## Appendix: Sideways buckling of a fluorinated crust on organic fins

### Model and conventions

A long straight line etched into an organic planarizing layer carries a stiff fluorinated crust on its top face. The crust, called the cap, has thickness $h$, width $w$ and Young's modulus $E$. The fin below it has the same width $w$, height $H$ and Young's modulus $E_u$, and is clamped at its base. The coordinate $x$ runs along the line, $z$ runs upward from the base, and $v(x)$ is the sideways displacement of the cap. The stress $\sigma$ in the cap acts along $x$ and is counted positive in compression.

The premises are these:

- Both materials are linearly elastic and the displacements are small.
- The cap bends sideways as an Euler–Bernoulli beam, and its displacement equals that of the fin top.
- The fin acts as a row of independent vertical cantilever slices. Shear within a slice, twist of the fin and twist of the cap are neglected.
- The fin carries no initial stress.
- The line is long enough for every wavelength along $x$ to be available.

The cap has the sideways bending stiffness

$$B=E\,\frac{h w^3}{12},$$

and its compressive force is $P=\sigma w h$.

A sideways force $f$ per unit length at the fin top produces the bending moment $f(H-z)$ per unit length. The second moment of area of a slice, per unit length, is $w^3/12$. The top therefore moves by

$$v=\int_0^H\frac{f(H-z)^2}{E_u w^3/12}\,dz=\frac{4fH^3}{E_u w^3}.$$

The fin is thus an elastic foundation of stiffness

$$k=\frac{f}{v}=\frac{E_u w^3}{4H^3}.$$

For the numbers, a model line is used with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Cap modulus $E$ | 30 GPa |
| Fin modulus $E_u$ | 1 GPa |
| Cap thickness $h$ | 10 nm |
| Fin height $H$ | 80 nm |
| Line width $w$ | 25 nm |
| Compressive stress in the cap | 550 MPa |

### Wrong attempt

**The following argument is wrong, and so is its result.**

> **W1.** Take $v=A\cos qx$ with $q=2\pi/\lambda$. Averaged over one wavelength, the energy change per unit length is
>
> $$\bar U=\frac{A^2}{4}\left(Bq^4+k-Pq^2\right).$$
>
> **W2.** The fin is clamped at the bottom and free at the top, so its height holds a quarter wave. The wavelength is therefore $\lambda_0=4H$, and $q_0=\pi/(2H)$.
>
> **W3.** With the wavelength fixed, the amplitude is the remaining variable. The condition $\partial\bar U/\partial A=0$ with $A\neq0$ gives $P=Bq_0^2+k/q_0^2$. This load does not depend on $A$, so it is the lowest buckling load.
>
> **W4.** Division by $wh$ gives the threshold
>
> $$\sigma_{\text{wrong}}=w^2\left(\frac{\pi^2E}{48H^2}+\frac{E_u}{\pi^2hH}\right).$$

For the model line this false threshold is 682 MPa.

### The symptom

A threshold must be the lowest stress at which any sideways shape costs no energy. This can be tested with a second wavelength. Setting the bracket in W1 to zero gives, for any $q$,

$$\sigma(q)=\frac{Ew^2q^2}{12}+\frac{E_uw^2}{4hH^3q^2}.$$

At $\lambda=8H$ the first term is one quarter of its value at $4H$, and the second is four times as large. For the model line the sum is 467 MPa, which is below the claimed threshold. At the stress $\sigma_{\text{wrong}}$ the wave of length $8H$ therefore has $\bar U<0$: the straight line is already unstable at the load said to mark the onset of instability.

### The faulty line

The energy in W1 is correct. The fault enters with W2 and takes effect in W3. A quarter wave over the height would describe the fin's shape along $z$, whereas $\lambda$ measures the repeat along $x$. The clamp at the base sets no wavelength along the line.

The minimization in W3 is then empty. At fixed $q$ the energy is proportional to $A^2$, so the condition on $A$ yields the neutral load of that one wave and compares it with no other. The variable that distinguishes one buckling load from another is $q$, and W3 holds it constant.

### Mended derivation

Keep W1 and leave $q$ free. The neutral load of each wave is

$$P(q)=Bq^2+\frac{k}{q^2}
=\left(\sqrt{B}\,q-\frac{\sqrt{k}}{q}\right)^2+2\sqrt{Bk}.$$

The square is never negative, and it vanishes at $q_c^4=k/B$. The lowest load over all wavelengths is therefore

$$P_c=2\sqrt{Bk}.$$

For $P<P_c$ every sinusoidal wave raises the energy. A general small displacement is a superposition of such waves, and the quadratic energy has no cross terms between different wavenumbers, so the straight line is stable. For $P>P_c$ the wave with $q=q_c$ lowers the energy. Hence $P_c$ is the threshold.

Inserting the stiffnesses gives

$$q_c^4=\frac{E_uw^3}{4H^3}\,\frac{12}{Ehw^3}=\frac{3E_u}{EhH^3},$$

and so

$$\boxed{\lambda_c=2\pi\left(\frac{EhH^3}{3E_u}\right)^{1/4}}$$

The width cancels because $B$ and $k$ both grow as $w^3$. For the stress,

$$\sigma_c=\frac{2}{wh}\sqrt{\frac{Ehw^3}{12}\,\frac{E_uw^3}{4H^3}},$$

which simplifies to

$$\boxed{\sigma_c=w^2\sqrt{\frac{EE_u}{12\,hH^3}}}$$

At this threshold the bending term $Bq_c^2$ and the foundation term $k/q_c^2$ are equal. A longer wave saves bending energy but loads the fin more for the same shortening of the cap; a shorter wave does the reverse.

The wave of length $\lambda_c$ becomes neutral at 437 MPa, whereas the wave of length $4H$ chosen in W2 needs 682 MPa. The plot shows $\sigma(q)$ and its two terms against $\lambda=2\pi/q$ for the model line, with $E$, $E_u$, $h$, $H$ and $w$ fixed at their assumed values. The sum is lowest where the bending and foundation terms cross, and $4H$ lies to the left of this minimum, where bending dominates.

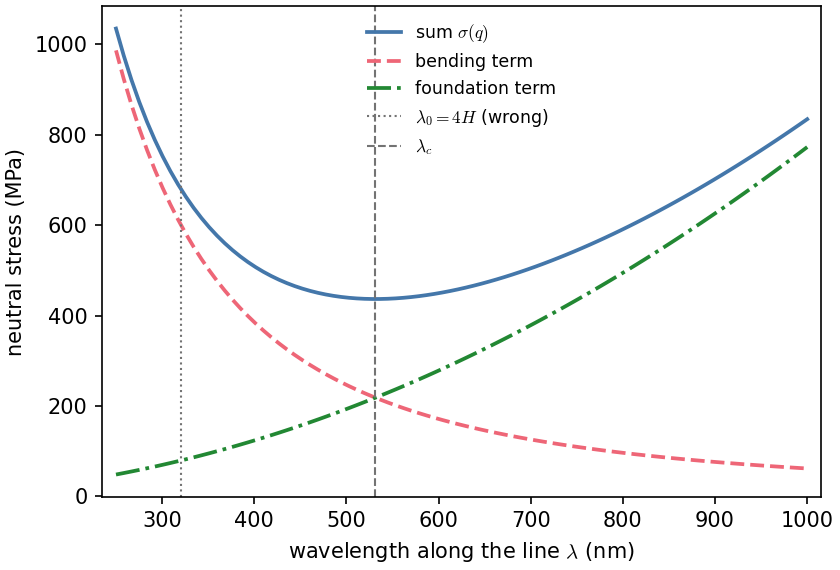

### Size of the error

Let $s=(\lambda_c/\lambda_0)^2=(q_0/q_c)^2$. Dividing $P(q_0)$ by $P_c$ gives

$$\frac{\sigma_{\text{wrong}}}{\sigma_c}=\frac12\left(s+\frac1s\right),
\qquad
s=\frac{\pi^2}{4}\sqrt{\frac{Eh}{3E_uH}}.$$

This ratio is at least 1 and equals 1 when $s=1$. A wavelength fixed in advance can therefore overestimate the threshold but cannot underestimate it. The ratio does not contain $w$, so a comparison of lines of different width leaves the same relative error in place.

For the model line:

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Wavelength (nm) | 320 | 531 |
| Threshold stress (MPa) | 682 | 437 |
| Smallest stable width at the assumed stress (nm) | 22.5 | 28.1 |

The last row follows from $\sigma\propto w^2$: the width at which the threshold equals the assumed stress is $w$ times the square root of that stress divided by the threshold.

The wrong threshold is too high by a factor of 1.56, an excess of 56 percent. The error changes the verdict on this line. The assumed stress of 550 MPa lies below the false threshold and above the correct one, so the wrong attempt declares the line straight while the mended model makes it buckle sideways.